# Spectrum of fictitious orbital oscillations and the maximum time step

In extended-Lagrangian (Car–Parrinello) dynamics the Kohn–Sham orbitals are given a fictitious inertia and obey Newton-like equations. Displaced from the ground state, they oscillate. We derive the frequencies of these oscillations, locate the two ends of their spectrum, and obtain from the upper end the stability limit of the Verlet time step. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

We use Hartree atomic units (a.u.), with $\hbar=m_e=1$. The unit of energy is the hartree $E_h$, the unit of time is $\hbar/E_h$, and $1\ \mathrm{Ry}=E_h/2$. Every $\omega$ is an angular frequency.

**P1. Orbitals.** The nuclei are fixed. The $N$ complex orbitals $\psi_i$ are expanded in a fixed orthonormal basis of $M>N$ functions and obey $\langle\psi_i|\psi_j\rangle=\delta_{ij}$. Their occupations are constants, ordered as $f_1\ge f_2\ge\dots\ge f_N>0$. The density is $n=\sum_i f_i|\psi_i|^2$.

**P2. Ground state.** The Kohn–Sham energy $E$ has the gradient $\delta E/\delta\psi_i^*=f_iH[n]\psi_i$. At the ground-state density, $H$ is a Hermitian $M\times M$ matrix with orthonormal eigenvectors $\phi_k$ and eigenvalues $\varepsilon_1\le\dots\le\varepsilon_M$. The ground state is $\psi_i=\phi_i$, and the gap $E_g=\varepsilon_{N+1}-\varepsilon_N$ is positive. The indices $i,j$ label occupied levels, $a$ labels empty levels, and $k$ labels either kind.

**P3. Frozen Hamiltonian.** A density change $\delta n$ changes $H$ by the potential $\int K(\mathbf r,\mathbf r')\,\delta n(\mathbf r')\,d^3r'$, where $K$ is the Hartree–exchange–correlation kernel. We set $K=0$. Then $H$ keeps its ground-state value and, up to a constant,

$$E=\sum_i f_i\langle\psi_i|H|\psi_i\rangle .$$

**P4. Lagrangian.** All orbitals have the same fictitious mass $\mu>0$, and

$$L=\mu\sum_i\langle\dot\psi_i|\dot\psi_i\rangle-E+\sum_{ij}\Lambda_{ji}\big(\langle\psi_i|\psi_j\rangle-\delta_{ij}\big).\tag{1}$$

The kinetic term carries neither a factor $1/2$ nor a factor $f_i$. For a Lagrangian written with $\mu'/2$ in front of the sum, put $\mu=\mu'/2$ in every result below. Since the orbitals are normalised, $\mu$ has the dimension energy × time², and its atomic unit is $\hbar^2/E_h$. The overlap matrix is Hermitian, so the constraints amount to $N^2$ real conditions, and the matrix of multipliers $\Lambda$ is taken Hermitian.

**P5. Small motion.** The equations of motion are kept to first order in the displacements from the ground state and in their velocities.

## 2. The equation of motion and its rest state

Treat $\psi_i$ and $\psi_i^*$ as independent variables. The derivative of $L$ with respect to $\dot\psi_i^*$ is $\mu\dot\psi_i$. The derivative with respect to $\psi_i^*$ has one part from the energy and one from the constraints. The Euler–Lagrange equation is therefore

$$\mu\ddot\psi_i=-f_iH\psi_i+\sum_j\psi_j\Lambda_{ji}.\tag{2}$$

> **Predict.** The force $-f_iH\phi_i$ does not vanish unless $\varepsilon_i=0$. Which multipliers keep the ground state at rest?

Put $\psi_i=\phi_i$ and $\ddot\psi_i=0$ in (2), and project on $\phi_j$. Because $H\phi_i=\varepsilon_i\phi_i$,

$$\Lambda^{0}_{ji}=f_i\varepsilon_i\,\delta_{ij}.\tag{3}$$

The energy gradient points along the orbital itself, and the constraint force cancels it. The projections on the empty levels vanish by orthogonality, so the ground state is a solution of (2).

## 3. Linearisation

Expand the displacement in the eigenvectors of $H$, and let the multipliers change as well:

$$\psi_i=\phi_i+\sum_k u_{ki}\,\phi_k,\qquad \Lambda_{ji}=\Lambda^0_{ji}+\lambda_{ji}.$$

The amplitude $u_{ki}$ measures how much of level $k$ is mixed into orbital $i$. Both $u$ and $\lambda$ are of first order, and $\lambda$ is Hermitian.

> **Predict.** Which amplitudes are restricted by orthonormality at first order: those that mix in empty levels, those that mix in occupied levels, or both?

The overlap is

$$\langle\psi_i|\psi_j\rangle=\delta_{ij}+u_{ij}+u_{ji}^*+\sum_k u_{ki}^*u_{kj}.$$

The sum is of second order and is dropped under P5, which leaves

$$u_{ij}+u_{ji}^*=0.\tag{4}$$

The occupied block of $u$ is thus anti-Hermitian. The amplitudes $u_{ai}$ do not occur in (4) and are free.

Now insert the expansion in (2). The terms of order zero cancel by (3). Three terms of first order remain on the right:

- The Hamiltonian acting on the displacement gives $-f_i\sum_k\varepsilon_k u_{ki}\phi_k$.
- The ground-state multiplier acting on the displacement gives $+f_i\varepsilon_i\sum_k u_{ki}\phi_k$.
- The change of the multipliers gives $\sum_j\phi_j\lambda_{ji}$.

A fourth term, from the change of $H$ with the density, is zero by P3. Projection on an empty level $\phi_a$ and on an occupied level $\phi_j$ gives

$$\mu\ddot u_{ai}=-f_i(\varepsilon_a-\varepsilon_i)\,u_{ai},\tag{5}$$

$$\mu\ddot u_{ji}=-f_i(\varepsilon_j-\varepsilon_i)\,u_{ji}+\lambda_{ji}.\tag{6}$$

The second term in the list has turned each eigenvalue into a difference of eigenvalues. A constant added to $H$ therefore leaves the motion of the amplitudes unchanged.

## 4. Occupied–empty pairs

> **Predict.** Read the frequency off (5). How does it change when the level spacing is multiplied by four?

Equation (5) contains no multiplier and couples no two amplitudes. Each $u_{ai}$ is a harmonic oscillator with

$$\boxed{\;\omega_{ai}^2=\frac{f_i(\varepsilon_a-\varepsilon_i)}{\mu}\;}\tag{7}$$

By P2, $\varepsilon_a-\varepsilon_i\ge E_g>0$, so all these frequencies are real and nonzero. The real and imaginary parts of $u_{ai}$ are two independent oscillators of the same frequency. A fourfold spacing doubles the frequency: the spacing acts as a spring constant in an equation of second order in time.

## 5. Pairs of occupied orbitals

> **Predict.** Equation (6) contains the unknown $\lambda_{ji}$. Which second equation contains the same unknown, and what frequency do you expect when $f_i=f_j$?

The second equation is (6) with $i$ and $j$ exchanged:

$$\mu\ddot u_{ij}=-f_j(\varepsilon_i-\varepsilon_j)\,u_{ij}+\lambda_{ij}.$$

Take its complex conjugate. The constraint (4) gives $u_{ij}^*=-u_{ji}$, and Hermiticity gives $\lambda_{ij}^*=\lambda_{ji}$, so

$$-\mu\ddot u_{ji}=-f_j(\varepsilon_j-\varepsilon_i)\,u_{ji}+\lambda_{ji}.\tag{8}$$

Adding (6) and (8) removes the acceleration and fixes the multiplier:

$$\lambda_{ji}=\tfrac12(f_i+f_j)(\varepsilon_j-\varepsilon_i)\,u_{ji}.$$

Subtracting (8) from (6) removes the multiplier:

$$2\mu\ddot u_{ji}=-(f_i-f_j)(\varepsilon_j-\varepsilon_i)\,u_{ji}.$$

Each pair of occupied orbitals therefore has the frequency

$$\boxed{\;\omega_{ji}^2=\frac{(f_i-f_j)(\varepsilon_j-\varepsilon_i)}{2\mu}\;}\tag{9}$$

For $i<j$ the orderings in P1 and P2 give $f_i\ge f_j$ and $\varepsilon_j\ge\varepsilon_i$, so $\omega_{ji}^2\ge0$. The frequency vanishes for equal occupations.

For $i=j$, the constraint makes $u_{ii}$ purely imaginary, so it describes a change of phase of the orbital. Equation (6) becomes $\mu\ddot u_{ii}=\lambda_{ii}$, with an imaginary left side and a real right side. Both sides vanish, and the $N$ phases are modes of zero frequency.

A count shows that no mode is missing. There are $2N(M-N)$ real occupied–empty coordinates, $N(N-1)$ real coordinates of occupied pairs, and $N$ phases. Their total, $2NM-N^2$, equals the $2NM$ real expansion coefficients less the $N^2$ constraints.

## 6. Where the factor of two comes from

> **Predict.** Setting $f_j=0$ in (9) gives half of the value that (7) gives for the same two levels. Is the difference in the restoring force or in the inertia?

Follow a finite rotation, which satisfies the constraints at every angle $\theta$. For two occupied orbitals take

$$\psi_i=\phi_i\cos\theta+\phi_j\sin\theta,\qquad \psi_j=-\phi_i\sin\theta+\phi_j\cos\theta .$$

Orbital $i$ changes the energy by $f_i(\varepsilon_j-\varepsilon_i)\sin^2\theta$, and orbital $j$ changes it by $-f_j(\varepsilon_j-\varepsilon_i)\sin^2\theta$. Each has $\langle\dot\psi|\dot\psi\rangle=\dot\theta^2$. Up to a constant,

$$L=2\mu\dot\theta^2-(f_i-f_j)(\varepsilon_j-\varepsilon_i)\sin^2\theta .$$

For a rotation of $\psi_i$ towards an empty level, a single orbital moves, because $\phi_a$ is not a dynamical variable:

$$L=\mu\dot\theta^2-f_i(\varepsilon_a-\varepsilon_i)\sin^2\theta .$$

At small angles both have the form $L=A\dot\theta^2-B\theta^2$, whose frequency obeys $\omega^2=B/A$. This reproduces (9) and (7). The factor of two is inertia: an orbital that appears in (1) carries the mass $\mu$ however small its occupation is.

## 7. The two ends of the spectrum

> **Predict.** Which pair of levels oscillates fastest? Does the gap set the lowest nonzero frequency for every choice of occupations?

Let $D=\varepsilon_M-\varepsilon_1$ be the width of the spectrum of $H$. In (7), both $f_i$ and $\varepsilon_a-\varepsilon_i$ are largest for $i=1$ and $a=M$. In (9), the numerator is at most $f_1D$, so the squared frequency of an occupied pair is at most $f_1D/(2\mu)$. Hence

$$\omega_{\max}=\sqrt{\frac{f_1D}{\mu}}.\tag{10}$$

Both factors in (7) are smallest for $i=N$ and $a=N+1$, which gives $\omega^2=f_NE_g/\mu$. The frequencies (9), however, tend to zero as $f_i-f_j\to0$ at fixed levels, and so can lie below this value. For the gap to set the lower end we add a premise.

**P6. Equal occupations.** All $f_i$ equal $f$.

All $N^2$ modes within the occupied space now have zero frequency. They are unitary mixings of the occupied orbitals, which leave $\sum_i|\psi_i\rangle\langle\psi_i|$ unchanged, and with it the density and the energy. The lowest nonzero frequency is

$$\boxed{\;\omega_{\min}=\sqrt{\frac{fE_g}{\mu}}\;}\tag{11}$$

To relate $D$ to a cutoff we specify the basis.

**P7. Plane waves.** The basis consists of the plane waves $e^{i\mathbf G\cdot\mathbf r}$ of a periodic cell with $|\mathbf G|^2/2\le E_{\rm cut}$, including $\mathbf G=0$. The Hamiltonian is $H=T+V$, where $T$ is the kinetic energy. The eigenvalues of the potential operator $V$ in this basis lie in an interval $[v,v+W]$, whose width $W$ stays bounded as the cutoff is raised.

> **Predict.** By how much can the potential make $D$ differ from the largest kinetic energy in the basis?

The eigenvalues of $T$ run from $0$ to some $T_{\max}\le E_{\rm cut}$. Every normalised state satisfies

$$\langle T\rangle+v\le\langle H\rangle\le\langle T\rangle+v+W .$$

By the Rayleigh–Ritz principle, the maximum and minimum of $\langle H\rangle$ are $\varepsilon_M$ and $\varepsilon_1$. Maximising and then minimising each member of the inequality gives

$$T_{\max}+v\le\varepsilon_M\le T_{\max}+v+W,\qquad v\le\varepsilon_1\le v+W .$$

Subtraction gives $|D-T_{\max}|\le W$.

It remains to bound $T_{\max}$ from below. Let $G_c=\sqrt{2E_{\rm cut}}$, and let the shortest nonzero reciprocal lattice vector have length $b<G_c$. Some multiple of that vector has a length between $G_c-b$ and $G_c$, so $T_{\max}\ge(G_c-b)^2/2>E_{\rm cut}-bG_c$. Together,

$$E_{\rm cut}-b\sqrt{2E_{\rm cut}}-W<D\le E_{\rm cut}+W.\tag{12}$$

After division by $E_{\rm cut}$, both bounds tend to 1 as the cutoff grows in a fixed cell. In this limit

$$\boxed{\;\omega_{\max}\simeq\sqrt{\frac{fE_{\rm cut}}{\mu}}\;}\tag{13}$$

## 8. The Verlet algorithm and its stability

The Verlet algorithm replaces the acceleration by a central second difference with time step $\Delta t$. With $s$ counting the steps, (2) becomes

$$\psi_i^{(s+1)}=2\psi_i^{(s)}-\psi_i^{(s-1)}+\frac{\Delta t^2}{\mu}\Big(-f_iH\psi_i^{(s)}+\sum_j\psi_j^{(s)}\Lambda_{ji}^{(s)}\Big).$$

The two starting sets of orbitals are orthonormal. At each step the Hermitian matrix $\Lambda^{(s)}$ is the solution near $\Lambda^0$ that makes the new set orthonormal.

> **Predict.** Does enforcing the constraints at discrete times change the spring constants found above?

It does not. Sections 3 to 5 used three facts: the second derivative is a linear operation with real coefficients, $\lambda$ is Hermitian, and (4) holds throughout the motion. The second difference is also linear with real coefficients, and (4) holds at each of the three steps that it involves. The same addition and subtraction therefore eliminate $\lambda^{(s)}$, and every mode obeys

$$u^{(s+1)}-2u^{(s)}+u^{(s-1)}=-x^2u^{(s)},\qquad x=\omega\,\Delta t,\tag{14}$$

with $\omega$ from (7) or (9). A mode of zero frequency has $u^{(s)}=A+Bs$, the same uniform drift as in continuous time, and stays at rest if it starts at rest. We call the algorithm stable if every mode of nonzero frequency remains bounded for all starting values.

The trial solution $u^{(s)}=z^s$ turns (14) into

$$z^2-(2-x^2)\,z+1=0.\tag{15}$$

> **Predict.** The two roots have the product 1. At which $x$ do they leave the unit circle, and with which sign?

The roots are $z$ and $1/z$, and their sum is $2-x^2$. There are three cases.

**For $0<x<2$**, the sum lies strictly between $-2$ and $2$. The roots are the distinct complex conjugates $e^{\pm i\tilde\omega\Delta t}$, with $2\cos(\tilde\omega\Delta t)=2-x^2$. The half-angle formula gives

$$\tilde\omega=\frac{2}{\Delta t}\arcsin\frac{\omega\,\Delta t}{2}.\tag{16}$$

The motion is bounded. Since $\arcsin y>y$ for $0<y<1$, its frequency $\tilde\omega$ exceeds $\omega$.

**For $x=2$**, the root $z=-1$ is double. The general solution $(-1)^s(A+Bs)$ is unbounded when $B\ne0$.

**For $x>2$**, both roots are real and negative. Writing $z=-y^2$ with $y>1$ turns $z+1/z=2-x^2$ into $y+1/y=x$, so the root of larger modulus is

$$z=-\left(\frac x2+\sqrt{\frac{x^2}{4}-1}\right)^2.\tag{17}$$

Any nonzero component along this solution changes sign at each step and grows by the factor $|z|>1$.

The condition $\omega\Delta t<2$ for every mode is thus necessary and sufficient for stability, and the fastest mode decides:

$$\boxed{\;\Delta t<\Delta t_{\max}=\frac{2}{\omega_{\max}}=2\sqrt{\frac{\mu}{fD}}\simeq2\sqrt{\frac{\mu}{fE_{\rm cut}}}\;}\tag{18}$$

The frequencies (7) and (9) and the condition $\Delta t<2/\omega_{\max}$ rest on P1–P5. The form with a common $f$ adds P6, and the last form adds P7 and the limit of large cutoff. At a finite cutoff, the upper bound in (12) gives the sufficient condition

$$\Delta t<2\sqrt{\frac{\mu}{f\,(E_{\rm cut}+W)}}.\tag{19}$$

## 9. What a larger mass costs

> **Predict.** Multiplying $\mu$ by four doubles $\Delta t_{\max}$. Can a choice of $\mu$ narrow the ratio of the highest to the lowest nonzero frequency?

It cannot. Under P6, equations (10) and (11) give

$$\frac{\omega_{\max}}{\omega_{\min}}=\sqrt{\frac{D}{E_g}},$$

which contains neither $\mu$ nor $f$. Doubling the step limit in this way halves $\omega_{\min}$.

To find the effect of a lower $\omega_{\min}$, we model a nuclear vibration as a prescribed motion $A\cos\Omega t$ of the minimum of a mode, at fixed $\omega$ and with $\Omega<\omega_{\min}$:

$$\ddot u=-\omega^2\,(u-A\cos\Omega t).$$

Substituting a solution proportional to $\cos\Omega t$ gives $u=A\cos\Omega t/(1-\Omega^2/\omega^2)$. Its amplitude exceeds that of the moving minimum by the fraction $\Omega^2/(\omega^2-\Omega^2)$. Among the modes of nonzero frequency this fraction is largest for the slowest, where it equals

$$\eta=\frac{1}{r^2-1},\qquad r=\frac{\omega_{\min}}{\Omega}.\tag{20}$$

By (18), the number of steps in one period of the drive obeys

$$\frac{2\pi}{\Omega\,\Delta t}>\frac{\pi\,\omega_{\max}}{\Omega}=\pi r\sqrt{\frac{D}{E_g}}.\tag{21}$$

A chosen tolerance $\eta$ fixes $r$, and with it a least number of steps per period that depends on the spectrum through $D/E_g$.

## 10. Numerical illustration: a model of crystalline silicon

Take a periodic silicon cell with a cutoff of 12 Ry, a fictitious mass of 300 a.u., and $f$ = 2 electrons in each orbital. Two assumptions define the model, and the results below belong to that model.

- The gap $E_g$ of $H$ is assumed equal to the compiled fundamental gap of silicon, 1.12 eV at 300 K (listed by Wing 2021). Equation (7) pairs every occupied level with every empty one, so this is the relevant gap for a cell whose levels include both band edges.
- The width $D$ is assumed equal to $E_{\rm cut}$, its limiting form from (12).

For the drive we take the compiled transverse optical phonon wavenumber of silicon, $\Omega/2\pi c$ = 517 cm⁻¹ at 300 K (Ioffe Institute), where $c$ is the speed of light.

> **Predict.** Convert the cutoff to hartree, then estimate $\omega_{\max}$ and $\Delta t_{\max}$ by hand.

The cutoff is 6 $E_h$, the gap is 0.0412 $E_h$, and the atomic unit of time is 0.0242 fs. Equations (11) and (13) give the two orbital rows of the table.

| Motion | $\omega$ (a.u.) | $\omega/2\pi c$ (cm⁻¹) | Period (fs) |
|---|---|---|---|
| Optical phonon | 0.00236 | 517 | 64.5 |
| Slowest orbital mode | 0.0166 | 3640 | 9.18 |
| Fastest orbital mode | 0.200 | 4.39 × 10⁴ | 0.760 |

By (18), the stability limit is $\Delta t_{\max}$ = **10 a.u. = 0.242 fs**. If we drop the assumption $D=E_{\rm cut}$ and instead assume a potential of spectral width $W$ = 1 $E_h$, condition (19) guarantees stability below 9.26 a.u.

Return to $D=E_{\rm cut}$ and compare two steps. A step of 5 a.u. is stable, and by (16) the fastest mode then runs at 1.047 times its frequency in continuous time. A step of 10.5 a.u. is unstable: by (17) the fastest mode grows by a factor of 1.88 per step, or tenfold every 3.7 steps.

The plot below follows the fastest mode as the time step is varied, with $\mu$ = 300 a.u., $f$ = 2 and $D$ = 6 $E_h$ held fixed. Below $\Delta t_{\max}$ = 10 a.u. the motion is bounded, with $|z|=1$, while the frequency ratio $\tilde\omega/\omega_{\max}$ from (16) rises from 1 to $\pi/2$. Beyond the limit the mode changes sign at every step, which is drawn as $\tilde\omega=\pi/\Delta t$, and the growth factor $|z|$ from (17) climbs steeply.

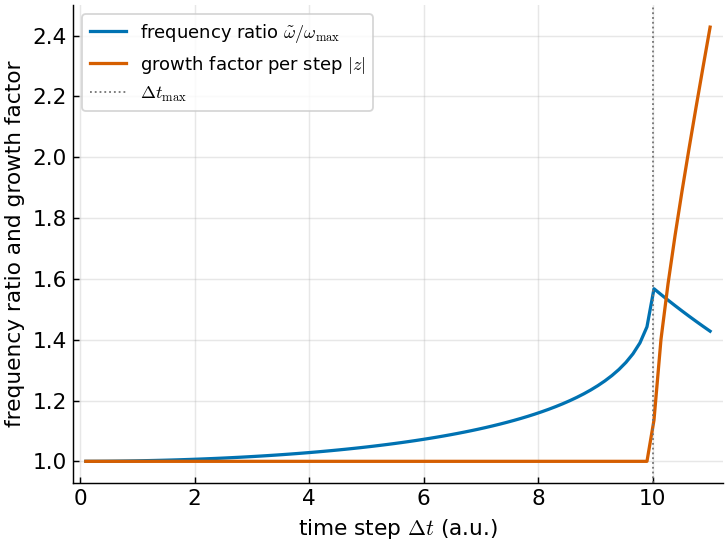

The slowest orbital mode lies above the phonon by the factor $r$ = 7.03, so (20) gives an excess amplitude $\eta$ of 2.1 %. The lower bound (21) is 267 steps per phonon period.

> **Predict.** What happens to the step limit and to $\eta$ if the mass is multiplied by four?

The step limit doubles to 20 a.u. and $r$ halves to 3.52. The excess amplitude rises to 8.8 %, so halving the number of steps per phonon period multiplies $\eta$ by more than four.